# The temperature step that halves DRAM retention time

## Definitions and result

A DRAM cell stores a high level as a voltage $V_0$ on a storage node of capacitance $C$. A leakage current $I$, counted positive when it lowers the node voltage, discharges the node. The retention time $t_r$ is the time the voltage takes to fall from $V_0$ to a sensing limit $V_1$. The absolute temperature $T$ is constant during each discharge, $k$ is Boltzmann's constant and $q$ is the elementary charge. Temperature differences have the same value in kelvins and in degrees Celsius, but $T$ itself enters every formula in kelvins.

The **finite halving step** $\Delta T$ is the rise that cuts the retention time in half:

$$t_r(T+\Delta T)=\tfrac12\,t_r(T). \tag{1}$$

To define a step at a single temperature, count the halvings from a reference temperature $T_0$ with a continuous variable $n$. The **local halving step** $\delta T$ is the temperature rise per halving:

$$n(T)=\log_2\frac{t_r(T_0)}{t_r(T)},\qquad \delta T=\frac{dT}{dn}=-\frac{\ln 2}{d\ln t_r/dT}. \tag{2}$$

For leakage with a constant activation energy $E_a>0$, both derivations below give

$$\delta T=\frac{kT^2\ln 2}{E_a}, \tag{3}$$

$$\Delta T=\frac{kT^2\ln 2}{E_a-kT\ln 2}=\frac{\delta T}{1-x},\qquad x=\frac{kT\ln 2}{E_a}<1. \tag{4}$$

The local step grows as $T^2$. Since $x=\delta T/T$, the two steps approach each other when the step is small compared with the absolute temperature. We write $a=k\ln 2/E_a$, so that $\delta T=aT^2$ and $x=aT$, and we write $x_0$ for $aT_0$.

## Route 1: charge balance and algebraic inversion

### The discharge

Treat the stored charge as continuous and $C$ as constant. Take the leakage to be a function of voltage multiplied by an Arrhenius factor:

$$I(V,T)=g(V)\,e^{-E_a/kT}. \tag{5}$$

In this description of trap-assisted tunnelling, $g(V)$ contains the number of traps and the voltage dependence of the tunnelling probability. The exponential describes the thermally activated part of the passage. We require $g$ to be positive and continuous between $V_1$ and $V_0$, and we take $g$, $C$, $V_0$ and $V_1$ to be independent of temperature.

Conservation of charge on the node gives

$$C\,\frac{dV}{dt}=-g(V)\,e^{-E_a/kT}.$$

Separate the variables and integrate from the written level to the sensing limit. The Arrhenius factor does not depend on $V$, so it comes out of the integral:

$$t_r(T)=\Lambda\,e^{E_a/kT},\qquad \Lambda=C\int_{V_1}^{V_0}\frac{dV}{g(V)}. \tag{6}$$

The capacitance, the voltage margin and the shape of the current–voltage curve are all collected in the time $\Lambda$. Heating therefore rescales the time axis of the discharge curve and leaves its shape unchanged.

### The halving condition

Divide (6) at $T$ by (6) at $T+\Delta T$. The factor $\Lambda$ cancels, and condition (1) becomes

$$\exp\left[\frac{E_a}{k}\left(\frac1T-\frac1{T+\Delta T}\right)\right]=2.$$

Taking the logarithm gives

$$\frac1T-\frac1{T+\Delta T}=\frac{k\ln 2}{E_a}=a. \tag{7}$$

Each halving thus lowers the reciprocal temperature by the same amount $a$. Multiplying (7) by $T(T+\Delta T)$ gives

$$\Delta T=a\,T\,(T+\Delta T). \tag{8}$$

The finite step is proportional to the product of the temperatures at its two ends. Equation (8) is linear in $\Delta T$. Collecting terms gives $\Delta T\,(1-aT)=aT^2$, which is (4).

A positive solution requires $x<1$. The reason is visible in (6): heating lowers $t_r$ toward $\Lambda$, and the ratio $t_r/\Lambda$ equals $2^{1/x}$. For $x\ge 1$ this ratio is at most 2, so no finite temperature halves the retention time.

### From the finite step to the local step

Replace the factor 2 in the halving condition by $2^n$. The right side of (7) becomes $na$, and the temperature reached after $n$ halvings is

$$T_n=\frac{T_0}{1-nx_0},\qquad nx_0<1. \tag{9}$$

The mean rise per halving over this interval is

$$\frac{T_n-T_0}{n}=\frac{aT_0^2}{1-nx_0}.$$

As $n\to0$ the left side becomes the derivative $dT/dn$ of (2), and the right side becomes $aT_0^2$. The reference temperature is arbitrary, so this proves (3) at every $T$.

Equations (3) and (4) fix the error made by using the local step in place of the finite one:

$$\frac{\Delta T-\delta T}{\Delta T}=x.$$

The local step falls short by the fraction $x$. Inserting $T+\delta T=T(1+x)$ in (6) shows that a rise of $\delta T$ multiplies the retention time by $2^{-1/(1+x)}$, which tends to $1/2$ as $x\to0$. Logarithmic differentiation of (4) gives the growth of the finite step with temperature:

$$\frac{d\ln\Delta T}{d\ln T}=2+\frac{x}{1-x}.$$

The finite step therefore grows faster than $T^2$, and its exponent tends to 2 in the same limit.

### A model cell

Consider a model cell that leaks by trap-assisted tunnelling with an assumed activation energy of 0.35 eV. At 45 °C, or $T_0$ = 318.15 K, the thermal energy $kT_0$ is 27.4 meV and $x_0$ = 0.0543. The two steps are then:

- local step, from (3): $\delta T$ = 17.3 K;
- finite step, from (4): $\Delta T$ = 18.3 K.

The local step is short by 5.4 %, and a rise of that size leaves 51.8 % of the retention time. The growth exponent of the finite step is 2.06. Setting $n=-1$ in (9) shows that the retention time doubles on cooling by $T_0x_0/(1+x_0)$ = 16.4 K.

To attach times to these steps, assume $C$ = 10 fF, $V_0$ = 1.0 V and $V_1$ = 0.6 V. Assume also a leakage $I(V,T_0)=I_0\,e^{(V-V_0)/V_c}$ with $I_0$ = 2 fA and $V_c$ = 0.5 V. The integral in (6) then gives

$$t_r(T_0)=\frac{CV_c}{I_0}\left[e^{(V_0-V_1)/V_c}-1\right],$$

which is 3.06 s. Equation (9) generates the successive halvings of this model cell, with both steps evaluated at the temperature of each row:

| $n$ | $T_n$ (°C) | $t_r$ (s) | $\delta T$ (K) | $\Delta T$ (K) |
|---|---|---|---|---|
| 0 | 45.0 | 3.06 | 17.3 | 18.3 |
| 1 | 63.3 | 1.53 | 19.3 | 20.5 |
| 2 | 83.8 | 0.766 | 21.7 | 23.1 |
| 3 | 106.9 | 0.383 | 24.7 | 26.4 |

Because the step grows, holding it fixed overcounts the halvings on heating. Solving (9) for $n$ gives

$$n(T)=\frac{T-T_0}{\delta T(T_0)}\,\frac{T_0}{T},$$

so a fixed local step overstates $n$ by the factor $T/T_0$. At 85 °C the model cell has undergone 2.06 halvings and retains for 0.736 s. The fixed step would predict 2.32 halvings and 0.615 s.

## Route 2: single-electron kinetics and summation of the slope

This route starts from the transitions of one trap and does not use the current law (5) or the solution (6). It obtains the local step first and builds the finite step from it.

### The mean retention time

Let one trap lie in the depletion region next to the storage node. It passes an electron in two consecutive transitions: the empty trap fills from the valence band, and the filled trap emits into the conduction band. The emitted electron is swept to the node and lowers its voltage by $q/C$. We take the trap to be empty at the start and exclude reverse transitions.

Let $N$ be the smallest number of electrons that brings the node below $V_1$. The cell fails after $2N$ transitions, which we label $s=1,\dots,2N$. Transition $s$ has a constant probability per unit time $r_s$, evaluated at the node voltage present while it is awaited. Its waiting time has the density $r_se^{-r_st}$ and the mean

$$\int_0^\infty t\,r_se^{-r_st}\,dt=\frac1{r_s}.$$

The mean of a sum is the sum of the means, so the mean retention time is

$$\tau=\sum_{s=1}^{2N}\frac1{r_s}. \tag{10}$$

In this route $\tau$ takes the place of $t_r$ in definitions (1) and (2).

Each transition may proceed through several channels $j$. In a given channel the lattice supplies a thermal energy $\varepsilon_{sj}>0$, and the electron tunnels through the barrier that remains. We take the rate of a channel to be a Boltzmann factor times a weight $w_{sj}$, the product of an attempt rate and a tunnelling probability. Rates of alternative channels add:

$$r_s=\sum_j w_{sj}\,e^{-\varepsilon_{sj}/kT}. \tag{11}$$

The weights and energies may change with $s$, and hence with node voltage. They are taken to be independent of temperature, as is $N$.

### The temperature slope as an average energy

The probability that transition $s$ uses channel $j$ is that channel's share of the rate, $f_{sj}=w_{sj}e^{-\varepsilon_{sj}/kT}/r_s$. Differentiating (11) term by term gives

$$\frac{d\ln r_s}{dT}=\frac{\bar\varepsilon_s}{kT^2},\qquad \bar\varepsilon_s=\sum_j f_{sj}\,\varepsilon_{sj}. \tag{12}$$

Here $\bar\varepsilon_s$ is the mean thermal energy taken up in that transition. The factor $1/T^2$ comes from the derivative of $1/T$ in each Boltzmann factor.

Next let $p_s=1/(r_s\tau)$ be the share of the mean retention time spent waiting for transition $s$. By (10) these shares add up to one. By (12) the derivative of $1/r_s$ is $-\bar\varepsilon_s/(r_skT^2)$. Differentiating (10) and dividing by $\tau$ therefore gives

$$\frac{d\ln\tau}{dT}=-\frac{E_*}{kT^2},\qquad E_*=\sum_s p_s\,\bar\varepsilon_s. \tag{13}$$

Inserting this slope in (2) gives the local step:

$$\delta T=\frac{dT}{dn}=\frac{kT^2\ln 2}{E_*}. \tag{14}$$

This is (3), with the activation energy identified as a double average. Within a transition, the channels count in proportion to their rates. Among the transitions, each counts in proportion to its mean waiting time. Any set of channels with $E_*$ = 0.35 eV at 45 °C has a local step of 17.3 K there.

### Summing to one whole halving

Now let $E_*$ have the constant value $E_a$ over the interval of interest. A sufficient condition is that all channels have the energy $E_a$, whatever their weights. Equation (14) becomes a differential equation for temperature as a function of the number of halvings:

$$\frac{dT}{dn}=aT^2.$$

Its higher derivatives follow from the chain rule. The second is $2aT\cdot aT^2=2a^2T^3$, and in general

$$\frac{d^mT}{dn^m}=m!\,a^mT^{m+1}.$$

To prove this by induction, differentiate the right side with respect to $T$ and multiply by $aT^2$. The result is $(m+1)!\,a^{m+1}T^{m+2}$, which is the same formula for $m+1$.

The differential equation has a polynomial right side, so its solution through $T_0$ is unique and analytic. In its Taylor series about $n=0$ the factorials cancel:

$$T(n)=T_0\sum_{m=0}^{\infty}(nx_0)^m.$$

One whole halving corresponds to $n=1$. The series then converges for $x_0<1$, and

$$\Delta T=T_0\left(x_0+x_0^2+x_0^3+\cdots\right)=\frac{T_0x_0}{1-x_0}.$$

Since $T_0x_0=kT_0^2\ln2/E_a$, this is (4). The condition for a positive solution in Route 1 appears here as the condition for convergence.

The first term of the series is the local step. The later terms account for the growth of that step during the rise. For the model cell the first three terms are 17.27 K, 0.94 K and 0.05 K, and the whole series sums to 18.27 K.

### Agreement of the retention times

The two routes describe the same cell when one filling and one emission together take a mean time $q/I(V,T)$. Equation (10) then reads

$$\tau=\sum_{m=0}^{N-1}\frac{q}{I(V_0-mq/C,\;T)},$$

which is a Riemann sum, with voltage increment $q/C$, for the integral in (6). For the exponential current law of the model cell the sum is geometric:

$$\tau(T_0)=\frac{q}{I_0}\,\frac{e^{N\eta}-1}{e^{\eta}-1},\qquad \eta=\frac{q}{CV_c}.$$

With $N$ = 24967 electrons it gives 3.06 s, which agrees with Route 1 to better than one part in ten thousand.

## What each route assumes

### Premises of Route 1

1. The node is a constant capacitance with continuous charge, discharged at a fixed temperature.
2. The current has the product form (5), with one activation energy over the whole voltage swing and temperature interval.
3. The time $\Lambda$ is independent of temperature.
4. For the finite step, $E_a>kT\ln2$.

No leakage mechanism and no particular shape of $g(V)$ enter the result. Cells that share $E_a$ but differ in $\Lambda$ have their retention times multiplied by the same factor on heating. The mean of such a population, and each of its percentiles, therefore halves over the same step.

If the third premise is dropped, (2) and (6) give

$$\delta T=\frac{\ln 2}{E_a/kT^2-d\ln\Lambda/dT}.$$

A sensing limit that moves with temperature enters through the last term, and so does a temperature-dependent prefactor of the current. For $g\propto T^\gamma$ we have $\Lambda\propto T^{-\gamma}$, and the local step becomes $kT^2\ln2/(E_a+\gamma kT)$.

### Premises of Route 2

1. One trap alternates between filling and emission, with exponentially distributed waiting times and no reverse transitions.
2. Each rate is a sum of Boltzmann factors at one common temperature, as in (11).
3. The weights, the channel energies and the number $N$ are independent of temperature.
4. For the $T^2$ law and the finite step (4), $E_*$ is constant over the interval; the finite step also needs $E_*>kT\ln2$.

The result refers to the mean over repeated discharges of one cell. The first three premises suffice for the local step (14), so that formula allows energies that vary with voltage and from channel to channel.

### The shared premise of a constant activation energy

Route 1 postulates a constant activation energy, whereas Route 2 can calculate its drift. From the definitions of the shares, together with (12) and (13),

$$\frac{df_{sj}}{dT}=\frac{f_{sj}\,(\varepsilon_{sj}-\bar\varepsilon_s)}{kT^2},\qquad \frac{dp_s}{dT}=-\frac{p_s\,(\bar\varepsilon_s-E_*)}{kT^2}.$$

Applying the product rule to $E_*=\sum_s p_s\sum_j f_{sj}\varepsilon_{sj}$ gives $dE_*/dT=S/kT^2$, where

$$S=\sum_s p_s\sum_j f_{sj}\,(\varepsilon_{sj}-\bar\varepsilon_s)^2-\sum_s p_s\,(\bar\varepsilon_s-E_*)^2.$$

Both sums are variances. A spread of energies among parallel channels raises $E_*$ on heating, because the channels of higher energy gain share. A spread among consecutive transitions lowers it, because the waits of higher energy shorten fastest. Logarithmic differentiation of (14) now gives

$$\frac{d\ln\delta T}{d\ln T}=2-\frac{S}{kTE_*}. \tag{15}$$

The local step grows as $T^2$ where the two variances cancel or both vanish.

The finite step can be bounded when $E_*$ drifts. Integrating (13) over one halving gives

$$\ln2=\int_{T_0}^{T_0+\Delta T}\frac{E_*(T)}{kT^2}\,dT.$$

Define $u=1/kT_0-1/kT$. If $E_*$ stays between $E_1$ and $E_2$, with $kT_0\ln2<E_1\le E_2$, the integral lies between $E_1u$ and $E_2u$, with $u$ taken at the end of the step. The final temperature increases with $u$, so

$$\frac{kT_0^2\ln2}{E_2-kT_0\ln2}\le\Delta T\le\frac{kT_0^2\ln2}{E_1-kT_0\ln2}. \tag{16}$$

Since $E_*$ is an average, it lies between the smallest and the largest channel energy.

Two variants of the model cell show the size of these effects. Both use the energies $E_a\pm\sigma$, with an assumed spread $\sigma$ = 0.1 eV, and both have $E_*=E_a$ at $T_0$.

In the **parallel** variant, every transition has two channels with these energies and equal shares at $T_0$. Then $S=\sigma^2$ at $T_0$, and (10) and (11) give $\tau(T)/\tau(T_0)=e^{-E_au}/\cosh\sigma u$.

In the **consecutive** variant, filling has the single energy $E_a+\sigma$ and emission the single energy $E_a-\sigma$, with equal shares of the waiting time at $T_0$. Then $S=-\sigma^2$ at $T_0$, and $\tau(T)/\tau(T_0)=e^{-E_au}\cosh\sigma u$.

Setting each ratio to $1/2$ and solving numerically gives the finite steps from 45 °C:

| Model | $\delta T$ (K) | Exponent from (15) | $\Delta T$ (K) |
|---|---|---|---|
| Single energy | 17.3 | 2 | 18.3 |
| Parallel | 17.3 | 0.958 | 17.8 |
| Consecutive | 17.3 | 3.04 | 18.8 |

All three finite steps lie between the bounds of 14.0 K and 26.2 K that (16) gives for $E_1=E_a-\sigma$ and $E_2=E_a+\sigma$. The spread lowers the finite step by 2.8 % in the parallel variant and raises it by 3.2 % in the consecutive one, while it moves the growth exponent by about one. The activation energy at one temperature thus fixes the local step at that temperature, and carrying the step to other temperatures as $T^2$ requires that energy to stay constant.

The three local steps cross at $T_0$ = 318.15 K and fan out on either side when plotted against temperature, with $E_a$ = 0.35 eV and $\sigma$ = 0.1 eV held fixed. At 358.15 K (85 °C) the $T^2$ law of a single energy gives 21.9 K, while the parallel variant reaches only 19.7 K and the consecutive one 24.6 K. The finite step (4) for a single energy, drawn for comparison, stays slightly above its local step throughout.

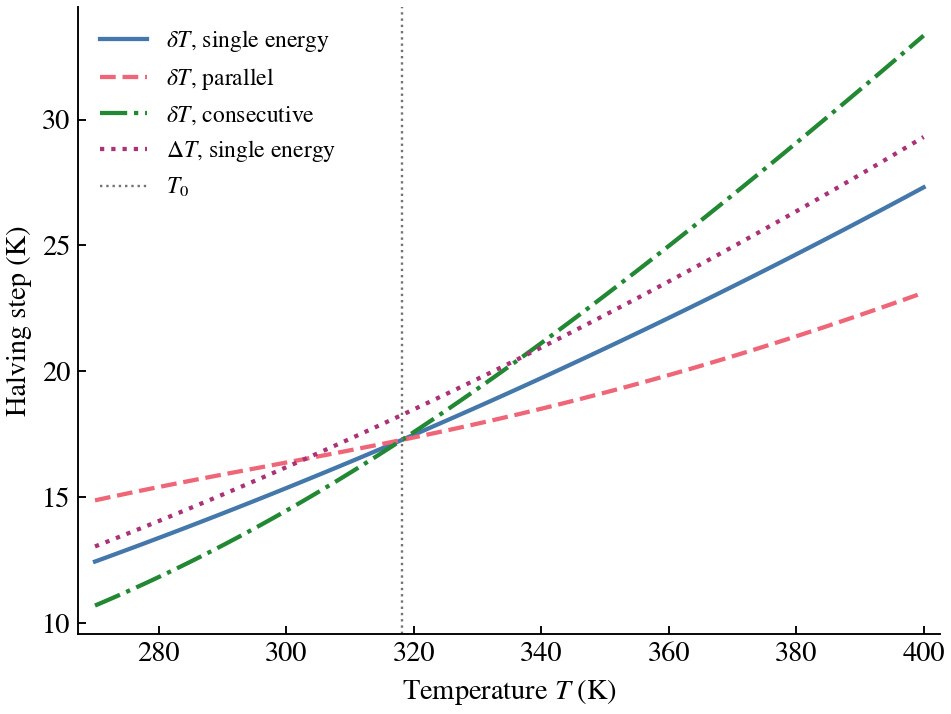

